**Student:** I receive $n$ independent NV centres, all in spin state $\rho$ or all in $\sigma$, with equal priors. How does my error in deciding respond when the states change?

**Lecturer:** Allow any joint measurement. With $A=\rho^{\otimes n}/2$ and $B=\sigma^{\otimes n}/2$, the least error is Helstrom's $P_n=\tfrac12\mathrm{Tr}(A+B-|A-B|)$. The quantum Chernoff bound gives its exponent,

$$\xi=-\lim_{n\to\infty}\frac{\ln P_n}{n}=-\ln\min_{0\le s\le1}Q(s),\qquad Q(s)=\mathrm{Tr}\,\rho^s\sigma^{1-s},$$

with zeroth powers meaning support projectors.

**Student:** Why that exponent?

**Lecturer:** Positive operators obey $\tfrac12\mathrm{Tr}(A+B-|A-B|)\le\mathrm{Tr}\,A^sB^{1-s}$, so $P_n\le Q(s)^n/2$. Conversely, by the Nussbaum–Szkoła theorem, $P_n$ is at least half the least $n$-sample error for the distributions $p_i|\langle u_i|v_j\rangle|^2$ and $q_j|\langle u_i|v_j\rangle|^2$, built from the eigenpairs $(p_i,u_i)$ of $\rho$ and $(q_j,v_j)$ of $\sigma$. Their classical Chernoff exponent is the same $\xi$.

Model each centre as two spin sublevels, the states having Bloch vectors $\mathbf a,\mathbf b$ at angle $\theta$. Then $p_\pm=(1\pm a)/2$, $q_\pm=(1\pm b)/2$, and

$$Q(s)=\sum_\pm p_\pm^s\left(q_\pm^{1-s}\cos^2\frac\theta2+q_\mp^{1-s}\sin^2\frac\theta2\right).$$

For equal lengths $a=b=r$, $Q$ is convex and symmetric about $s=1/2$, so

$$\xi=-\ln(1-D),\qquad D=\frac{d^2}{4\left(1+\sqrt{1-r^2}\right)},\qquad d=|\mathbf a-\mathbf b|=2r\sin\frac\theta2.$$

Assume $r=0.9$ and $\theta=60^\circ$, with exponent $\xi_0$. Start each change from there.

**Student:** Double the angle. Surely $\xi$ doubles?

**Lecturer:** Here $d^2$ triples, and so does $D$. Since $\xi/D=1+D/2+D^2/3+\dots$ increases with $D$, expect $\xi$ to more than triple.

**Student:** Depolarise until both lengths halve. Then $d^2$ drops to a quarter, and $\xi$ with it.

**Lecturer:** The denominator of $D$ also grows, and $\xi/D$ shrinks. Expect less than a quarter.

**Student:** Now put $\mathbf a-\mathbf b$ along $z$ and dephase completely, erasing the $x$ and $y$ components. The single-copy error $P_1=(1-d/2)/2$ stays at 0.275, so I lose nothing.

**Lecturer:** The separation survives, but the vectors become antiparallel, of length $d/2$. The larger denominator multiplies $D$ by 0.759, and $\xi$ must fall further still. The single-copy error does not determine the exponent.

**Student:** Finally, lengthen $\mathbf b$ alone to 1. That should hardly matter.

**Lecturer:** It makes $\sigma=|\psi\rangle\langle\psi|$ pure, so one failed test for $\psi$ excludes it. Test every copy and answer $\sigma$ if all pass. The error is $F^n/2$, where $F=\langle\psi|\rho|\psi\rangle=(1+r\cos\theta)/2$. Hence $\xi\ge-\ln F$: expect more than a doubling. Indeed, $Q(s)=\langle\psi|\rho^s|\psi\rangle$ now decreases with $s$, so the minimum moves to $s=1$ and $\xi=-\ln F$.

The function $-\ln Q(s)$ is plotted for the starting pair, $r=0.9$ and $\theta=60^\circ$, and for each of your four changes; the greatest height of each curve is its exponent $\xi$. With equal lengths the curves are symmetric and peak at $s=1/2$, higher for the doubled angle, lower after depolarising or dephasing. With $\sigma$ pure the symmetry is lost, and the curve climbs all the way to $-\ln F$ at $s=1$.

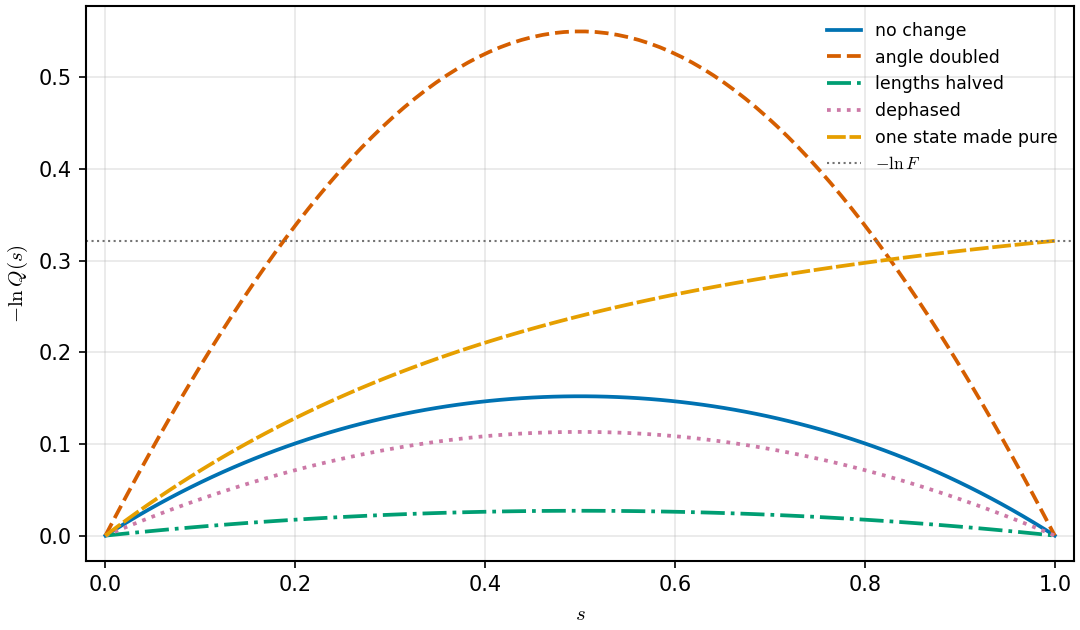

**Student:** Show me the numbers.

**Lecturer:** Here are the model's exponents. The last column is the smallest $n$ with $e^{-n\xi}/2<0.001$, which guarantees an error below that value.

| Change | Predicted $\xi/\xi_0$ | Calculated $\xi$ | Calculated $\xi/\xi_0$ | Sufficient copies |
|---|---|---|---|---|
| None | 1 | 0.152 | 1 | 41 |
| Angle doubled | above 3 | 0.550 | 3.62 | 12 |
| Lengths halved | below 1/4 | 0.0271 | 0.178 | 230 |
| Dephased | below 0.759 | 0.113 | 0.744 | 55 |
| One state made pure | above 2 | 0.322 | 2.12 | 20 |